\noindent Dear colleague,

The first calculation below is \textbf{wrong}, and I mark it so before it starts. It predicts the vacancy concentration left in a silicon wafer by a rapid thermal anneal at $1250\,^{\circ}\mathrm{C}$ for $30$~s in argon, and it fails by treating the wafer faces as inert when the argon carries enough oxygen to oxidise them. After it come the symptom, the faulty line, the mended derivation and the size of the error. All material parameters are assumed round values for a model wafer, so the resulting numbers belong to the model and are not measured properties of silicon.

\section*{The model wafer}

The wafer occupies $-h\le x\le h$, with fixed faces and thickness $2h=0.7$~mm. Both faces see the same gas, and the initial state is symmetric about the mid-plane. The wafer is held at the uniform temperature $T=1523$~K for the time $t_h=30$~s. Vacancies and self-interstitials have the concentrations $C_V$ and $C_I$, the thermal equilibrium concentrations $C_V^*$ and $C_I^*$ at $T$, and the constant diffusivities $D_V$ and $D_I$. The bulk contains no dislocations, clusters or traps, so the two defects are created and destroyed there in pairs:
\begin{equation}
\begin{aligned}
\partial_t C_V&=D_V\,\partial_x^2C_V-K\,(C_VC_I-P),\\
\partial_t C_I&=D_I\,\partial_x^2C_I-K\,(C_VC_I-P).
\end{aligned}
\label{eq:pair}
\end{equation}
Here $K$ is the recombination coefficient and $P=C_V^*C_I^*$. At $T$ I assume $C_V^*=3.0 \times 10^{13}\ \mathrm{cm^{-3}}$, $C_I^*=2.5 \times 10^{13}\ \mathrm{cm^{-3}}$, $D_V=3.0 \times 10^{-5}\ \mathrm{cm^2/s}$ and $D_I=3.0 \times 10^{-4}\ \mathrm{cm^2/s}$.

Subtracting the second equation from the first removes the recombination term. The vacancy excess $\Delta$ therefore obeys a conservation law,
\begin{equation}
\partial_t\Delta=\partial_x^2\Phi,\qquad
\Delta=C_V-C_I,\qquad \Phi=D_VC_V-D_IC_I .
\label{eq:cons}
\end{equation}
I take the limit of fast recombination, in which $C_VC_I=P$ holds at every point up to the faces. The excess then fixes both concentrations:
\begin{equation}
C_V=\frac{\sqrt{\Delta^2+4P}+\Delta}{2},\qquad
C_I=\frac{\sqrt{\Delta^2+4P}-\Delta}{2}.
\label{eq:split}
\end{equation}
Differentiation gives $dC_V/d\Delta=C_V/(C_V+C_I)$ and $dC_I/d\Delta=-C_I/(C_V+C_I)$. Hence $\Phi$ increases with $\Delta$, and its slope is the diffusivity of the excess,
\begin{equation}
D=\frac{d\Phi}{d\Delta}=\frac{D_VC_V+D_IC_I}{C_V+C_I}.
\label{eq:D}
\end{equation}

Each face absorbs or emits defects in proportion to their departure from equilibrium, with velocities $k_V$ and $k_I$. A chemical reaction at the face may also inject them, at constant rates $g_V$ and $g_I$ per unit area. With fluxes counted positive out of the crystal, the surface law is
\begin{equation}
J_V=k_V(C_V-C_V^*)-g_V,\qquad J_I=k_I(C_I-C_I^*)-g_I .
\label{eq:surf}
\end{equation}
The outward flux of the excess, $J=J_V-J_I$, supplies the boundary condition for \eqref{eq:cons}:
\begin{equation}
-\partial_x\Phi\big|_{x=h}=J=k_V(C_V-C_V^*)-k_I(C_I-C_I^*)+g,
\label{eq:J}
\end{equation}
where $g=g_I-g_V$. This flux also increases with $\Delta$, with the slope
\begin{equation}
k=\frac{dJ}{d\Delta}=\frac{k_VC_V+k_IC_I}{C_V+C_I}.
\label{eq:k}
\end{equation}
I assume $k_V=0.1$~cm/s and $k_I=0.2$~cm/s for every ambient.

In this model an inert face, that of pure argon, has $g_V=g_I=0$. An oxidising face injects interstitials and has $g>0$; a nitriding face injects vacancies and has $g<0$. For oxidation I write $g=\theta nv$, where $n$ is the density of lattice sites, $v$ the thickness of silicon consumed per unit time, and $\theta$ the fraction of the consumed atoms injected as interstitials. For your oxygen-bearing argon I assume $n=5.0 \times 10^{22}\ \mathrm{cm^{-3}}$, $v=0.1$~nm/s and $\theta=0.001$. Each face then consumes $3.0$~nm of silicon during the hold, and
\begin{equation}
g=5.0 \times 10^{11}\ \mathrm{cm^{-2}\,s^{-1}} .
\label{eq:g}
\end{equation}

At the end of the hold the surface reaction stops and the wafer cools to an assumed final temperature $T_f$ of $900\,^{\circ}\mathrm{C}$. I take the cooling to be fast enough that the central region exchanges no defects with the faces, while recombination keeps $C_VC_I$ at its equilibrium value. With an assumed pair formation energy $E_P=8$~eV, a constant prefactor and Boltzmann's constant $k_B$, that product falls to
\begin{equation}
P_f=P\exp\left[-\frac{E_P}{k_B}\left(\frac1{T_f}-\frac1T\right)\right]
=9.5 \times 10^{18}\ \mathrm{cm^{-6}},
\label{eq:Pf}
\end{equation}
with both temperatures in kelvin. Recombination conserves $\Delta$, so the final concentrations follow from \eqref{eq:split} with $P_f$ in place of $P$. For $\Delta>0$ this gives
\begin{equation}
C_V^{\mathrm{bulk}}=\Delta+C_I^{\mathrm{bulk}},\qquad
C_I^{\mathrm{bulk}}=\frac{P_f}{C_V^{\mathrm{bulk}}}<\frac{P_f}{\Delta}.
\label{eq:cool}
\end{equation}
The installed vacancy concentration thus equals the excess at the end of the hold, with a relative correction smaller than $P_f/\Delta^2$. What remains is to find that excess.

\section*{The wrong attempt}

\emph{Step 1.} At the equilibrium concentrations, \eqref{eq:D} and \eqref{eq:k} give $D_0=1.53 \times 10^{-4}\ \mathrm{cm^2/s}$ and $k_0=0.145$~cm/s. Surface exchange compares with diffusion across the half thickness through the Biot number $B_0=k_0h/D_0=33$. This is large, so the attempt argues that the faces hold both defects at thermal equilibrium, as they would in pure argon:
\begin{equation}
C_V(\pm h)=C_V^*,\qquad C_I(\pm h)=C_I^*\qquad\text{(wrong here)}.
\label{eq:wrongbc}
\end{equation}

\emph{Step 2.} With these boundary values the steady solution of \eqref{eq:pair} is uniform, $C_V=C_V^*$ and $C_I=C_I^*$. A small departure of $\Delta$ from it diffuses with the coefficient $D_0$ and vanishes at the faces. Its slowest mode is $\cos(\pi x/2h)\,e^{-t/\tau_0}$, with
\begin{equation}
\tau_0=\frac{4h^2}{\pi^2D_0}=3.25\ \mathrm{s}.
\label{eq:tau0}
\end{equation}
The hold reduces this mode by the factor $e^{-t_h/\tau_0}=9.8 \times 10^{-5}$, and the attempt takes the wafer to be equilibrated throughout.

\emph{Step 3.} The excess at the end of the hold is then $\Delta_0=C_V^*-C_I^*$. It is positive, and the relative correction in \eqref{eq:cool} is below $3.8 \times 10^{-7}$. The attempt concludes that
\begin{equation}
C_V^{\mathrm{bulk}}=\Delta_0=C_V^*-C_I^*=5.00 \times 10^{12}\ \mathrm{cm^{-3}}
\qquad\text{(wrong here)}.
\label{eq:wrong}
\end{equation}

\section*{The symptom}

The answer \eqref{eq:wrong} does not contain $g$. It assigns the same vacancy concentration to a wafer whose faces inject nothing, to one whose faces inject interstitials at any rate, and to one whose faces inject vacancies. A count of defects turns this suspicion into a contradiction. Integrating \eqref{eq:cons} across the wafer and using \eqref{eq:J} at both faces gives
\begin{equation}
\frac{d}{dt}\int_{-h}^{h}\Delta\,dx=-2J .
\label{eq:balance}
\end{equation}
A steady state must therefore have $J=0$. In the state claimed by the attempt, the terms in $k_V$ and $k_I$ both vanish and leave $J=g$. That state holds an excess $2h\Delta_0$ per unit area and loses it at the rate $2g$. The ratio of the two is
\begin{equation}
t_d=\frac{h\Delta_0}{g}=0.35\ \mathrm{s}.
\label{eq:td}
\end{equation}
The hold lasts $86$ times as long as this. During the anneal the faces therefore inject $86$ interstitials for each vacancy that the attempt claims to leave behind, while the claimed state provides no net flux to dispose of them. The supposed steady state is not steady.

To translate this into something you can observe, I assume a threshold rule for the later precipitation anneal: oxygen precipitates form where the installed vacancy concentration exceeds $C_{\mathrm{th}}=3.0 \times 10^{12}\ \mathrm{cm^{-3}}$, and the crystal stays denuded elsewhere. Take two wafers with the same thermal cycle, one in pure argon and one in the oxygen-bearing argon. Since $\Delta_0>C_{\mathrm{th}}$, the attempt predicts a precipitating centre in both. The mended calculation below puts the second wafer under the threshold. The symptom in the model is thus a wafer that stays denuded even at its mid-plane, beside a twin that precipitates there, although the attempt cannot tell them apart.

\section*{The faulty line}

The fault is \eqref{eq:wrongbc}, which applies the equilibrium of an inert surface to an oxidising one. Steps 2 and 3 follow correctly from it. To see what the large Biot number does imply, let $\Delta_s$ be the excess at which $J$ vanishes, and put $u=\Delta-\Delta_s$. To first order in $u$, condition \eqref{eq:J} reads
\begin{equation}
-D\,\partial_xu=ku,\qquad\text{that is,}\qquad
u=-\frac{h\,\partial_xu}{B}\quad\text{at }x=h,
\label{eq:robin}
\end{equation}
with $D$, $k$ and $B=kh/D$ evaluated at $\Delta_s$. A large $B$ makes $u$ at the face small compared with its variation across the wafer. It pins the face to $\Delta_s$, but it says nothing about the value of $\Delta_s$.

Step 1 replaced $\Delta_s$ by $\Delta_0$ without checking. Because $J(\Delta_0)=g$ and $J$ increases strictly with $\Delta$, the two coincide if and only if $g=0$. For $g>0$ the zero of $J$ lies below $\Delta_0$, and for $g<0$ it lies above. The number $B_0$ contains no $g$, so it cannot decide whether the replacement is allowed.

\section*{The mended derivation}

In a steady state \eqref{eq:cons} makes $\Phi$ linear in $x$, and the symmetry about the mid-plane makes it constant. Since $\Phi$ increases strictly with $\Delta$, the excess is uniform, and by \eqref{eq:split} so are both concentrations. The composition set at the faces therefore extends through the whole thickness. I describe it by the interstitial saturation ratio $s$, which together with $C_VC_I=P$ gives
\begin{equation}
C_I=sC_I^*,\qquad C_V=\frac{C_V^*}{s}.
\label{eq:s}
\end{equation}
A supersaturation of interstitials thus entails an undersaturation of vacancies. Inserting \eqref{eq:s} into $J=0$, with the abbreviations $a=k_IC_I^*$ and $b=k_VC_V^*$, yields
\begin{equation}
g=a\,(s-1)+b\left(1-\frac1s\right).
\label{eq:gs}
\end{equation}
At an oxidising face, the first term on the right counts the injected interstitials that the face takes back. The second counts those that recombine with vacancies emitted by the face into the undersaturated crystal. These are the two removal fluxes that the wrong state lacked.

The right side of \eqref{eq:gs} rises monotonically from $-\infty$ to $+\infty$ as $s$ runs over the positive numbers, so each $g$ has one solution. Multiplication by $s$ gives $as^2+(b-a-g)s-b=0$, whose positive root is
\begin{equation}
s=\frac{a+g-b+\sqrt{(a+g-b)^2+4ab}}{2a}.
\label{eq:root}
\end{equation}
The steady excess follows from \eqref{eq:s}, and cooling preserves it. The mended result is
\begin{equation}
\boxed{\;C_V^{\mathrm{bulk}}\simeq\Delta_s=\frac{C_V^*}{s}-sC_I^*\;}
\label{eq:right}
\end{equation}
provided that $\Delta_s>0$ and $P_f\ll\Delta_s^2$. For $g=0$ the square root in \eqref{eq:root} equals $a+b$, so $s=1$ and \eqref{eq:right} reduces to $C_V^*-C_I^*$. The formula of the attempt is thus the correct one for the anneal in pure argon.

The approach to the steady state has to be checked again with the mended boundary condition. A small symmetric departure obeys $\partial_tu=D\,\partial_x^2u$ together with \eqref{eq:robin}. Its modes are $\cos(\mu x/h)\,e^{-t/\tau}$, where
\begin{equation}
\mu\tan\mu=B,\qquad \tau=\frac{h^2}{D\mu^2},
\label{eq:tau}
\end{equation}
and the slowest has $0<\mu<\pi/2$. For the oxidising face of \eqref{eq:g}, I find $D=1.61 \times 10^{-4}\ \mathrm{cm^2/s}$, $B=32.3$, $\mu=1.52$ and $\tau=3.28$~s. The hold reduces this mode by the factor $1.1 \times 10^{-4}$, and on that basis I take the state at the end of the hold to be the steady one. The times $\tau$ and $\tau_0$ are nearly equal. The check in Step 2 contains no $g$ and could not expose the slip: it tested the rate of approach and left the destination untested.

\section*{The size of the error}

Subtracting \eqref{eq:right} from \eqref{eq:wrong} gives $\Delta_0-\Delta_s=(s-1)(C_I^*+C_V^*/s)$, while \eqref{eq:gs} factorises as $g=(s-1)(a+b/s)$. Eliminating $s-1$ between them gives the error without any expansion:
\begin{equation}
\Delta_0-\Delta_s=\frac{g}{\bar k},\qquad
\bar k=\frac{k_IC_I^*+k_VC_V^*/s}{C_I^*+C_V^*/s}.
\label{eq:err}
\end{equation}
The velocity $\bar k$ is a weighted mean of $k_I$ and $k_V$ and lies between them. The condition for using the inert-surface formula is consequently $|g|\ll\bar k\Delta_0$, and this is the test that Step 1 should have made.

For the anneal at $1250\,^{\circ}\mathrm{C}$ in the oxygen-bearing argon, the model has $a=5.0 \times 10^{12}\ \mathrm{cm^{-2}\,s^{-1}}$ and $b=3.0 \times 10^{12}\ \mathrm{cm^{-2}\,s^{-1}}$. Equation \eqref{eq:root} gives $s=1.064$, so that during the hold $C_V=2.820 \times 10^{13}\ \mathrm{cm^{-3}}$ and $C_I=2.660 \times 10^{13}\ \mathrm{cm^{-3}}$. After cooling,
\begin{equation}
C_V^{\mathrm{bulk}}=1.60 \times 10^{12}\ \mathrm{cm^{-3}},
\label{eq:number}
\end{equation}
with a relative correction from residual interstitials of at most $3.7 \times 10^{-6}$. The wrong answer \eqref{eq:wrong} is too high by $3.40 \times 10^{12}\ \mathrm{cm^{-3}}$, or by a factor of $3.13$. With $\bar k=0.147$~cm/s, the ratio that should have been small is $g/(\bar k\Delta_0)=0.68$. The value \eqref{eq:number} lies below $C_{\mathrm{th}}$, so the slip also reverses the prediction for precipitation at the wafer centre.

An interstitial supersaturation of $6.4$\% has removed $68$\% of the installed vacancies. The amplification arises because the excess is a difference of two comparable concentrations. Differentiating \eqref{eq:right} at $s=1$ gives, to first order in $s-1$,
\begin{equation}
\frac{\Delta_0-\Delta_s}{\Delta_0}\simeq
\frac{C_V^*+C_I^*}{C_V^*-C_I^*}\,(s-1),
\label{eq:amp}
\end{equation}
and the prefactor is $11$ in the model. Both species contribute to the loss: the vacancy concentration during the hold falls by $1.80 \times 10^{12}\ \mathrm{cm^{-3}}$, and the interstitial concentration rises by $1.60 \times 10^{12}\ \mathrm{cm^{-3}}$. Correcting the interstitials while leaving the vacancies at $C_V^*$ would miss more than half of the error.

The injection rate that produces any chosen excess $\Delta_s$ follows by inserting
\begin{equation}
s=\frac{\sqrt{\Delta_s^2+4P}-\Delta_s}{2C_I^*}
\label{eq:inv}
\end{equation}
into \eqref{eq:gs}. To keep the loss within $10$\% of $\Delta_0$, the rate $g$ must stay below $7.3 \times 10^{10}\ \mathrm{cm^{-2}\,s^{-1}}$, which corresponds to $0.44$~nm of silicon consumed per face during the hold. The precipitation threshold is reached at $g=2.9 \times 10^{11}\ \mathrm{cm^{-2}\,s^{-1}}$. The excess vanishes at
\begin{equation}
s_c=\sqrt{\frac{C_V^*}{C_I^*}}=1.095,\qquad
g_c=(s_c-1)\left(a+\frac{b}{s_c}\right).
\label{eq:crit}
\end{equation}
Beyond $g_c$ the attempt names the wrong surviving defect. The argument of \eqref{eq:cool} with the two species exchanged then bounds the vacancies left after cooling by $P_f/|\Delta_s|$. The interstitials remain at a concentration close to $|\Delta_s|$, provided that $P_f\ll\Delta_s^2$.

The table collects the steady states at the same temperature. Its first and last rows use two further assumed injection rates, one for a strongly nitriding face and one for faster oxidation. The attempt gives $\Delta_0$ for every row.

\begin{center}
\begin{tabular}{lccc}
\hline
Face & $g$ ($\mathrm{cm^{-2}\,s^{-1}}$) & $s$ & $\Delta_s$ ($\mathrm{cm^{-3}}$)\\
\hline
Strongly nitriding & $-2.0 \times 10^{12}$ & $0.775$ & $1.94 \times 10^{13}$\\
Inert (pure argon) & $0$ & $1$ & $5.00 \times 10^{12}$\\
Oxidising, as above & $5.0 \times 10^{11}$ & $1.064$ & $1.60 \times 10^{12}$\\
Oxidising, at $g_c$ & $7.4 \times 10^{11}$ & $1.095$ & $0$\\
Faster oxidation & $1.0 \times 10^{12}$ & $1.131$ & $-1.73 \times 10^{12}$\\
\hline
\end{tabular}
\end{center}

At the nitriding face the slip errs in the opposite direction: the wafer receives $3.87$ times the predicted vacancy concentration. Under the faster oxidation it keeps fewer than $5.5 \times 10^{6}$ vacancies per cubic centimetre.

Compared with the constant $\Delta_0$ of the attempt, the mended excess $\Delta_s$ is higher at a nitriding face and lower at an oxidising one, as the figure shows by plotting both against $g$ at $1250\,^{\circ}\mathrm{C}$ with the material parameters fixed. The two agree only at $g=0$, and $\Delta_s$ falls almost linearly because $\bar k$ in \eqref{eq:err} changes little over this range. It crosses the precipitation threshold at $g=2.9 \times 10^{11}\ \mathrm{cm^{-2}\,s^{-1}}$ and changes sign at $g_c=7.4 \times 10^{11}\ \mathrm{cm^{-2}\,s^{-1}}$; your oxygen-bearing argon lies between these two rates.

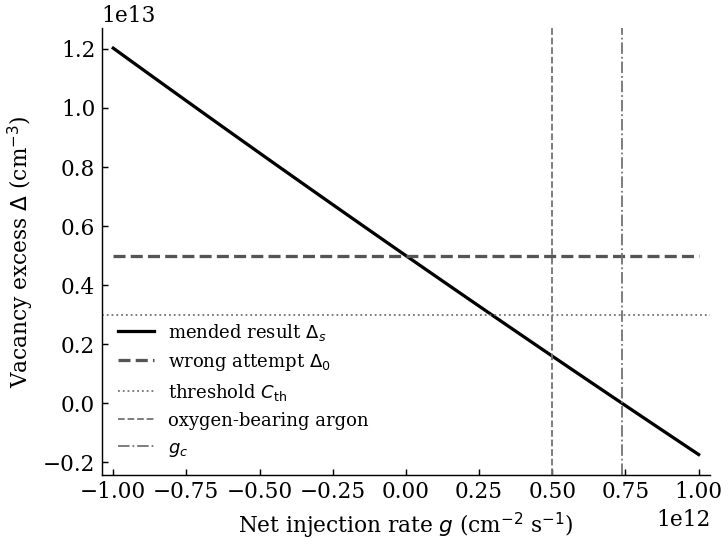

These results rest on identical faces with the linear surface law \eqref{eq:surf}, constant injection, fast recombination, a steady state at the end of the hold, and cooling without loss to sinks. Under those premises neither $t_h$ nor $h$ appears in \eqref{eq:root} or \eqref{eq:right}, which gives you a way to separate this error from incomplete equilibration. A deficit caused by too short a hold decays with the time constant \eqref{eq:tau} and shrinks when you lengthen the hold or thin the wafer. The deficit $g/\bar k$ survives both changes, and it goes to zero when you remove the oxygen from the argon.

\medskip
\noindent With best regards,\\
your colleague in theory